SPIN PUMPING AND ENHANCED DAMPING WITH BACKFLOW

A precessing ferromagnetic film F emits spin into a normal metal N. Spin that accumulates in N flows back. The net loss of angular momentum damps the film.

PREMISES AND CONVENTIONS

P1. F has thickness d_F and uniform magnetisation M_s m(t), with |m| = 1. With γ = g_L μ_B/ħ > 0 its angular momentum density is −(M_s/γ) m. One face of F touches N, which fills 0 < x < d_N. The other face of F is insulating.

P2. Electrons arriving from N are fully reflected by F. For spin states σ·m = ±1 the reflection matrices r₊ and r₋ are unitary and independent of energy and of m. They connect N_c orbital channels on an area A. Scattering has no spin-orbit part. Bulk losses of F enter through a separate damping constant α₀.

P3. At x = 0 all incoming channels have the same distribution f(E − μ₀ − σ·μ_s/2), with f the Fermi function. The length of the vector μ_s is the difference of the two spin chemical potentials, an energy.

P4. N is diffusive and nonmagnetic, with resistivity ρ (both spins together), diffusion constant D, spin relaxation time τ_s and λ = √(Dτ_s). Precession is slow, ωτ_s ≪ 1, and spin precession inside N is neglected. No spin leaves through x = d_N.

The mixing conductance per unit area, in units of e²/h, is

g = [N_c − Tr(r₊r₋†)]/A = g_r + i g_i.

J_s is the angular momentum flowing from F into N per area and time.

STEP 1. FLOW THROUGH THE INTERFACE

With P± = (1 ± σ·m)/2, the scattering matrix is S(t) = r₊P₊ + r₋P₋. Since it is independent of energy, outgoing and incoming amplitudes obey b(t) = S(t)a(t).

The incoming correlator ⟨a_j†(t+τ)a_i(t)⟩ is the ij element of

Φ(τ) = (1/h) ∫dE f(E − μ₀ − σ·μ_s/2) exp(iEτ/ħ).

First set μ_s = 0. Integration by parts gives

Φ(τ) = [1/(2πiτ)] ∫dE (−f′) exp(iEτ/ħ).

An infinitesimal negative imaginary part of τ removes the boundary term at E → −∞. Since ∫(−f′)dE = 1, τΦ → 1/(2πi) as τ → 0.

A spin accumulation adds, at τ → 0, the finite matrix X = (1/h) σ·μ_s/2, because shifting a Fermi function by u changes its energy integral by u.

The net particle flow into N, as a matrix, is outgoing minus incoming:

W = lim(τ→0) [S(t)Φ(τ)S†(t+τ) − Φ(τ)].

Insert S†(t+τ) = S† + τ∂ₜS† + … and SS† = 1:

W = S∂ₜS†/(2πi) + SXS† − X.   (1)

Each electron carries ħσ/2, so J_s = (ħ/2) Tr[σW]/A.

STEP 2. PUMPED CURRENT

The time derivative acts on the projectors: ∂ₜS† = (r₊† − r₋†) σ·ṁ/2. Trace over channels, using Tr(r±r±†) = N_c and Tr(r₊r₋†) = N_c − Ag:

Tr_ch[S∂ₜS†] = A(gP₊ − g*P₋) σ·ṁ/2
= (A/2)(i g_i + g_r σ·m) σ·ṁ.

Since m·ṁ = 0, (σ·m)(σ·ṁ) = iσ·(m×ṁ). Hence

Tr_ch[S∂ₜS†]/(2πi) = (A/4π)[g_r σ·(m×ṁ) + g_i σ·ṁ].

With Tr(σ_iσ_j) = 2δ_ij,

J_pump = (ħ/4π)(g_r m×ṁ + g_i ṁ).   (2)

STEP 3. BACKFLOW

In SXS† − X the blocks P₊XP₊ and P₋XP₋ cancel, because r₊ and r₋ are unitary. A component of μ_s along m therefore drives no spin current. For μ_s ⊥ m the remaining blocks give

Tr_ch[SXS† − X] = −A(gP₊ + g*P₋)X = −A(g_r + i g_i σ·m)X.

With (σ·m)(σ·μ_s) = iσ·(m×μ_s),

J_back = −(1/4π)(g_r μ_s − g_i m×μ_s).   (3)

Let 𝒥 denote the operation m× on vectors perpendicular to m, so 𝒥² = −1 and 𝒥(m×ṁ) = −ṁ. Equations (2) and (3) combine to

J_s = (1/4π)(g_r − g_i𝒥)(ħ m×ṁ − μ_s).   (4)

The current vanishes when μ_s = ħ m×ṁ.

STEP 4. DIFFUSION IN N

For ωτ_s ≪ 1 the accumulation follows the instantaneous current: ∂²μ_s/∂x² = μ_s/λ². Each spin direction has conductivity 1/(2ρ). The difference of the two particle currents, times ħ/2, is the spin current density

j_s(x) = −[ħ/(4e²ρ)] ∂μ_s/∂x.

The conditions j_s(0) = J_s and j_s(d_N) = 0 give

μ_s(x) = (4e²ρλ/ħ) J_s cosh[(d_N − x)/λ]/sinh(d_N/λ).

At the interface

μ_s(0) = 4πβ J_s,  β = (2e²/h) ρλ coth(d_N/λ).   (5)

J_s has no component along m, so μ_s(0) has none either, as Step 3 requires.

STEP 5. EFFECTIVE MIXING CONDUCTANCE

Write K = g_r − g_i𝒥. Insert (5) into (4):

(1 + βK)J_s = (ħ/4π) K m×ṁ.

𝒥 commutes with K and squares to −1, so it can be handled as the number −i. Then K becomes g, and

J_s = (ħ/4π)[Re g_eff m×ṁ + Im g_eff ṁ],

1/g_eff = 1/g + (2e²/h) ρλ coth(d_N/λ).   (6)

The real and imaginary parts are

Re g_eff = (g_r + β|g|²)/[(1 + βg_r)² + β²g_i²],
Im g_eff = g_i/[(1 + βg_r)² + β²g_i²].

For d_N → 0, β diverges and g_eff → 0: a layer too thin to relax spin returns all of it.

STEP 6. DAMPING

F loses J_s per area, so its angular momentum changes by −(M_s d_F/γ)ṁ = −J_s. This adds +γJ_s/(M_s d_F) to ṁ:

ṁ = −γ m×B + α₀ m×ṁ + γJ_s/(M_s d_F).

Define a = g_L μ_B g_eff/(4πM_s d_F) = a_r + i a_i. Then

(1 − a_i)ṁ = −γ m×B + (α₀ + a_r) m×ṁ.   (7)

For a_i < 1, division by 1 − a_i gives the standard form with

γ′ = γ/(1 − a_i),  α = (α₀ + a_r)/(1 − a_i).

The sign follows from small precession. Let B lie along z and m = z + δ, with δ ⊥ z. To first order (7) reads

[(1 − a_i) − (α₀ + a_r)𝒥] δ̇ = γB 𝒥δ.

Inverting the bracket,

δ̇ = γB [(1 − a_i)𝒥 − (α₀ + a_r)]δ / [(1 − a_i)² + (α₀ + a_r)²].

The deviation decays for α₀ + a_r > 0, and its decay rate divided by its angular frequency is α = (α₀ + a_r)/(1 − a_i).

For real g, a_i = 0 and the added damping is

Δα = g_L μ_B g_eff/(4πM_s d_F).   (8)

NUMERICAL ILLUSTRATION

Take a model bilayer with d_F = 5 nm and d_N = 5 nm. All material parameters are assumed:

F: M_s = 8 × 10⁵ A/m, g_L = 2.1, α₀ = 0.01.
N: ρ = 1.5 × 10⁻⁷ Ω m, λ = 1 nm.
Interface: g_r = 3 × 10¹⁹ m⁻², g_i = 0.

From (5), β = 1.16 × 10⁻²⁰ m² and βg = 0.349. Equation (6) gives g_eff = 2.22 × 10¹⁹ m⁻².

The fraction of the pumped current that flows back is 1 − g_eff/g = 0.259. More than half of the pumped spin is thus absorbed, which is the sense in which this N is a good spin sink.

Without backflow, g in place of g_eff in (8) would give Δα = 0.0116. With backflow,

Δα = 0.00862,  α = α₀ + Δα = 0.0186.

These values belong to the model bilayer with the assumed parameters.

How thick must N be for the added damping to come close to its limit? The plot shows Δα from (8) against d_N, with d_F = 5 nm, λ = 1 nm and the other parameters held at the values above. Δα rises steeply while d_N is below λ and is nearly flat beyond about 2λ, but backflow keeps it below the value without backflow even in a thick layer.

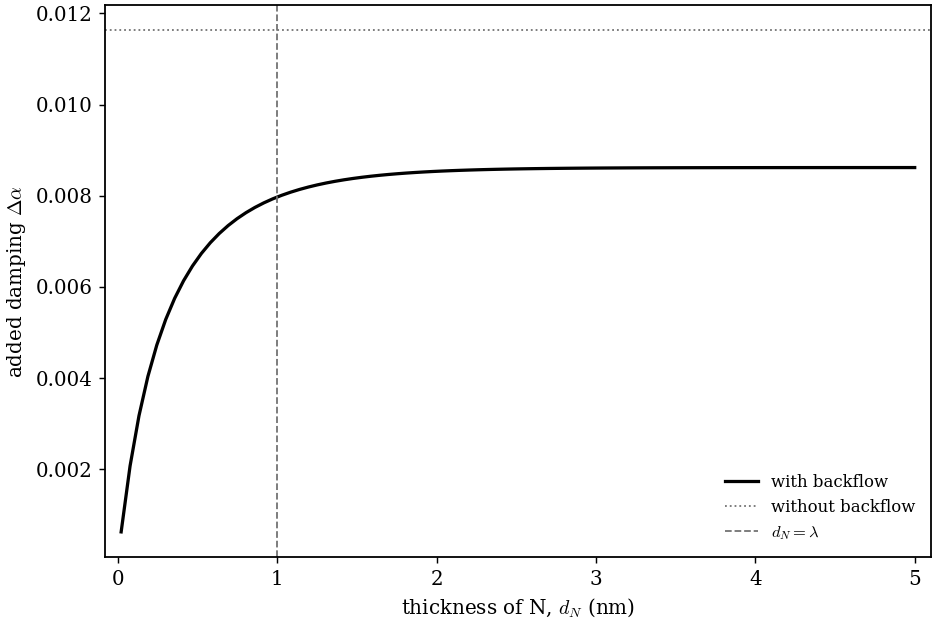

